**The question.** A sech/tanh pulse sweeps 100 MHz across the resonance of a model substitutional donor in a doped semiconductor, assumed to be an isolated electron spin 1/2 without relaxation. How does its inversion probability respond when the amplitude, pulse rate, offset or sweep is changed, one at a time?

**Margin: "in the rotating frame".** The counter-rotating field is dropped, and the pulse runs over all $t$. With angular frequencies throughout,

$$\frac{H}{\hbar}=\tfrac12\left[\Delta(t)\sigma_z+\omega_1(t)\sigma_x\right],\quad \omega_1=\omega_0\,\mathrm{sech}\,\beta t,\quad \Delta=\Omega+\mu\beta\tanh\beta t .$$

Here $\beta>0$, and $\Omega$ is the offset from the sweep centre. Set $w=\omega_0/\beta$ and $\delta=\Omega/\beta$.

**Margin: "the equation is hypergeometric".** Write the spin amplitudes as $Ae^{-i\varphi/2}$ and $Be^{i\varphi/2}$ with $\dot\varphi=\Delta$. Then $i\dot A=\tfrac12\omega_1e^{i\varphi}B$ and $i\dot B=\tfrac12\omega_1e^{-i\varphi}A$. Eliminating $A$ gives

$$\ddot B-\left(\frac{\dot\omega_1}{\omega_1}-i\Delta\right)\dot B+\frac{\omega_1^2}{4}B=0 .$$

The variable $z=(1+\tanh\beta t)/2$ turns this into

$$z(1-z)B''+\left[c-(p+q+1)z\right]B'-pq\,B=0,$$

$$c=\tfrac12+\tfrac i2(\delta-\mu),\qquad p,q=\tfrac12(-i\mu\pm s),\qquad s=\sqrt{w^2-\mu^2}.$$

**Margin: "take the regular solution".** The spin starts with $|B|=1$, $A=0$. Near $z=0$, $|A|$ is proportional to $z^{1/2}|B'|$. The second solution, $z^{1-c}$ at leading order, would leave $|A|$ finite there, because $1-c$ has real part 1/2. Hence $B={}_2F_1(p,q;c;z)$.

**Margin: "hence the profile".** Since $c-p-q$ has real part 1/2, Gauss's theorem applies at $z=1$:

$$B(1)=\frac{\Gamma(c)\,\Gamma(c-p-q)}{\Gamma(c-p)\,\Gamma(c-q)} .$$

The reflection formula for $\Gamma$ reduces the squared modulus to

$$|B(1)|^2=\frac{\cosh\pi\delta+\cos\pi s}{\cosh\pi\delta+\cosh\pi\mu}.$$

The inversion probability $P=1-|B(1)|^2$ is therefore

$$P=\frac{\cosh\pi\mu-\cos\!\left(\pi\sqrt{\omega_0^2/\beta^2-\mu^2}\right)}{\cosh\pi\mu+\cosh(\pi\Omega/\beta)} .$$

For $w<\mu$, put $s=i\kappa$ with $\kappa=\sqrt{\mu^2-w^2}$; the cosine becomes $\cosh\pi\kappa$.

**Margin: "a lower bound for $w\ge\mu$".** For $w\ge\mu$ the cosine is at most 1, so

$$P\ge\frac{\cosh\pi\mu-1}{\cosh\pi\mu+\cosh\pi\delta}.$$

Take the assumed value $\mu=$ 2 and the threshold amplitude $\omega_0=\mu\beta$ as reference. The full sweep is $2\mu\beta$, so $\beta$ is 1.57 × 10⁸ s⁻¹ and $\omega_0/2\pi$ is 50 MHz. At the centre $P=\tanh^2(\pi\mu/2)$, or 0.9926; halfway to the sweep edge it is 0.9549.

## Prediction by reasoning

1. **Halve $\omega_0$.** The central residue $1-P$ becomes $\cosh^2(\pi\kappa/2)/\cosh^2(\pi\mu/2)$. Keeping the growing exponentials gives $e^{-\pi(\mu-\kappa)}$, or 0.431. Inversion falls to about 0.569.

2. **Raise $\omega_0$ until $s=1$.** This takes a factor $\sqrt{1+1/\mu^2}$, or 1.12. The central residue is $(1+\cos\pi s)/(1+\cosh\pi\mu)$, so it vanishes. Inversion rises, by less than $4e^{-\pi\mu}$, or 0.00747.

3. **Double $\beta$, keeping $\omega_0$ and the sweep limits.** Then $\mu$ and $w$ both halve, and $s$ stays zero. The residue $\mathrm{sech}^2(\pi\mu/2)$ grows; its leading exponential predicts 0.173. Inversion falls.

4. **Move the offset from zero to $\mu\beta$.** The two terms in the denominator become equal. Inversion falls to just under one half.

5. **Switch off the sweep, keeping $\omega_0$ and $\beta$.** The pulse area is $\int\omega_1\,dt=\pi w=2\pi$. On resonance this is a full turn, so inversion falls to zero.

6. **Reverse the sweep.** The profile is even in $\mu$. Inversion does not change.

## Prediction by calculation

The changes in the last column are measured from the central reference value.

| Change | $P$ | Change in $P$ |
|---|---:|---:|
| $\omega_0$ halved | 0.5669 | -0.4256 |
| $\omega_0$ raised to $s=1$ | 1 | 0.0074 |
| $\beta$ doubled | 0.8412 | -0.1514 |
| Offset at sweep edge | 0.4981 | -0.4944 |
| Sweep off | 0 | -0.9926 |
| Sweep reversed | 0.9926 | 0 |

**Margin: "the Rosen–Zener limit".** The fifth change follows from setting $\mu=0$ in the profile:

$$P=\sin^2\!\left(\frac{\pi\omega_0}{2\beta}\right)\mathrm{sech}^2\!\left(\frac{\pi\Omega}{2\beta}\right).$$

At $\omega_0/\beta=2$ the sine vanishes, so this unswept pulse inverts at no offset. With the sweep on, the same $\omega_0$ and $\beta$ give the reference inversion: the difference comes from the sweep, at unchanged pulse area.

How does the inversion fall off away from the sweep centre? The plot shows $P$ against the offset for the reference pulse, for half its $\omega_0$, and for twice its $\beta$ at unchanged $\omega_0$, with the full sweep held at 100 MHz. Halving $\omega_0$ lowers the whole profile, whereas doubling $\beta$ lowers its centre, makes the fall more gradual and leaves more inversion well outside the sweep edge.

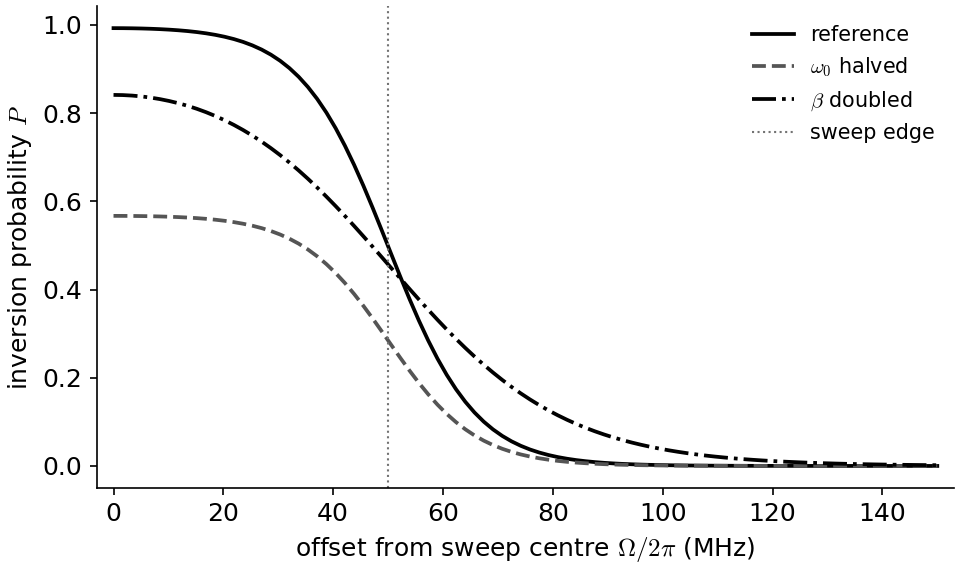

